Bond dipole and barrier from breaking rates in amorphous Al₂O₃

Problem

An amorphous Al₂O₃ film is stressed at three conditions. The initial fractions of bonds breaking per second, made up for this exercise, are:

r₁ = 1.0 × 10⁻⁷ s⁻¹ at E₁ = 3 MV/cm and 150 °C
r₂ = 2.8 × 10⁻⁶ s⁻¹ at E₂ = 5 MV/cm and 150 °C
r₃ = 2.1 × 10⁻⁴ s⁻¹ at E₃ = 5 MV/cm and 200 °C

Each ln rᵢ has an independent error of standard deviation σ = 0.1; fields and temperatures are taken as error-free. Find the model's bond dipole, zero-field rate and barrier, and project the rate to E₄ = 1 MV/cm at 150 °C.

Model

Bonds have fixed, isotropic orientations and break independently and irreversibly. A bond at angle θ to the field E (voltage over thickness) has the barrier H₀ − pE cos θ, where the effective dipole p includes any local-field factor. Take pE < H₀, with p, H₀ and the attempt frequency ν independent of field and absolute temperature T (0 °C is 273.15 K). The Arrhenius rate is

k(θ) = k₀ exp(x cos θ), with k₀ = ν exp(−H₀/(kB T)) and x = pE/(kB T).

For stress times t with k₀ exp(x) t ≪ 1, the intact bonds remain isotropic. Then u = cos θ is uniform between −1 and 1, and the mean rate is

r = (k₀/2) ∫₋₁¹ exp(xu) du = k₀ sinh(x)/x.

The enhancement r/k₀ approaches 1 + x²/6 for x ≪ 1 and exp(x)/(2x) for x ≫ 1.

Inversion

Define g(x) = ln[sinh(x)/x] and h(x) = x g′(x) = x coth x − 1, with subscripts labelling the conditions. The first two readings eliminate k₀:

ln(r₂/r₁) = g₂ − g₁, with x₁ = x₂E₁/E₂.

The right side rises from zero without bound as p grows. Its derivative with respect to ln p is D = h₂ − h₁, which is positive because h′ = (sinh x cosh x − x)/sinh²x > 0. Hence r₂ > r₁ fixes a unique positive p.

Solving numerically gives x₂ = 9.61, so p = 7.01 e·Å, with e the elementary charge. At 150 °C, k₀ = r₂ exp(−g₂) = 3.6 × 10⁻⁹ s⁻¹.

With B = 1/(kB T₂) − 1/(kB T₃), the third reading gives

H₀ = [ln(r₃/r₂) + g₂ − g₃]/B = 1.80 eV.

This exceeds pE₂ = 0.35 eV, as the model requires.

Error propagation

Write εᵢ = δ ln rᵢ. To first order δgᵢ = hᵢ δp/p, so

δp/p = (ε₂ − ε₁)/D,
δ ln k₀ = (h₂ε₁ − h₁ε₂)/D,
B δH₀ = ε₃ − (1 − w)ε₂ − wε₁, with w = (h₂ − h₃)/D.

Here D = 3.84 and w = 0.264. Adding the independent contributions in quadrature gives the standard deviations

σ(p) = √2 pσ/D = 0.26 e·Å,
σ(ln k₀) = σ√(h₁² + h₂²)/D = 0.26,
σ(H₀) = (σ/B)√[1 + (1 − w)² + w²] = 0.044 eV.

Projection

At E₄, x₄ = 1.92 and r₄ = k₀ exp(g₄) = 6.3 × 10⁻⁹ s⁻¹. The errors of k₀ and p are correlated, so combine them before squaring:

δ ln r₄ = [(h₂ − h₄)ε₁ − (h₁ − h₄)ε₂]/D.

The standard deviation of ln r₄ is therefore 0.22.

Fitting r ∝ exp(pE/(kB T)) to the first two readings instead gives 6.08 e·Å, below p because g′ < 1. Since g″ = 1/x² − 1/sinh²x > 0, this straight line in ln r against E also lies below the model curve outside the fitted interval. At E₄ it underestimates the rate by a factor of 1.8, and so overestimates the time to reach a given small broken fraction by the same factor.

The projection from the first two readings down to E₄ is plotted for both fits, with the rate on a logarithmic axis against the field at 150 °C. The two curves pass through both readings and nearly coincide between them. At lower fields the model levels off toward k₀ = 3.6 × 10⁻⁹ s⁻¹ while the straight line keeps falling, so the gap, a factor of 1.8 at E₄, widens further toward zero field.

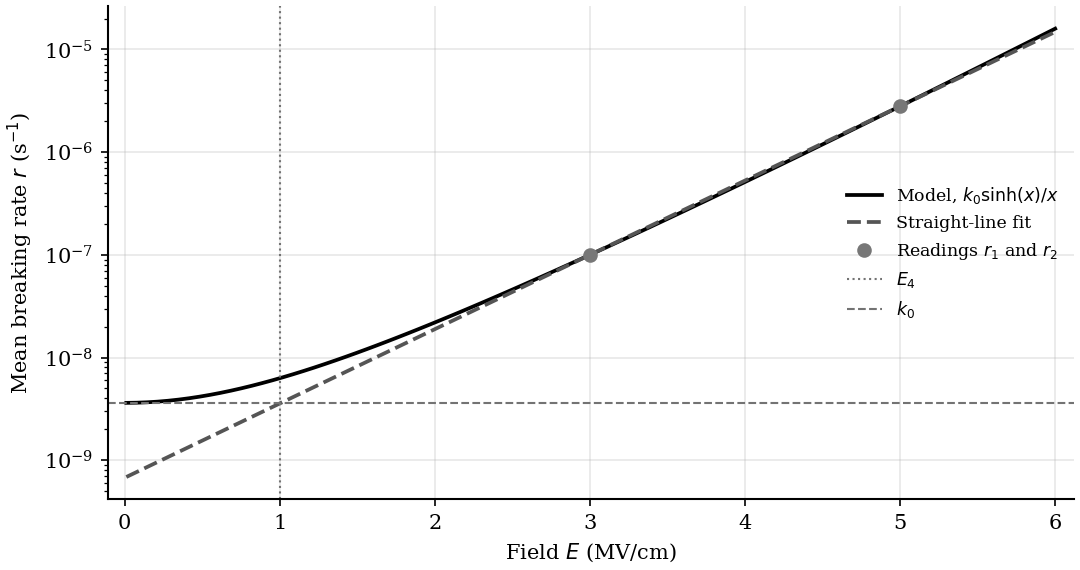

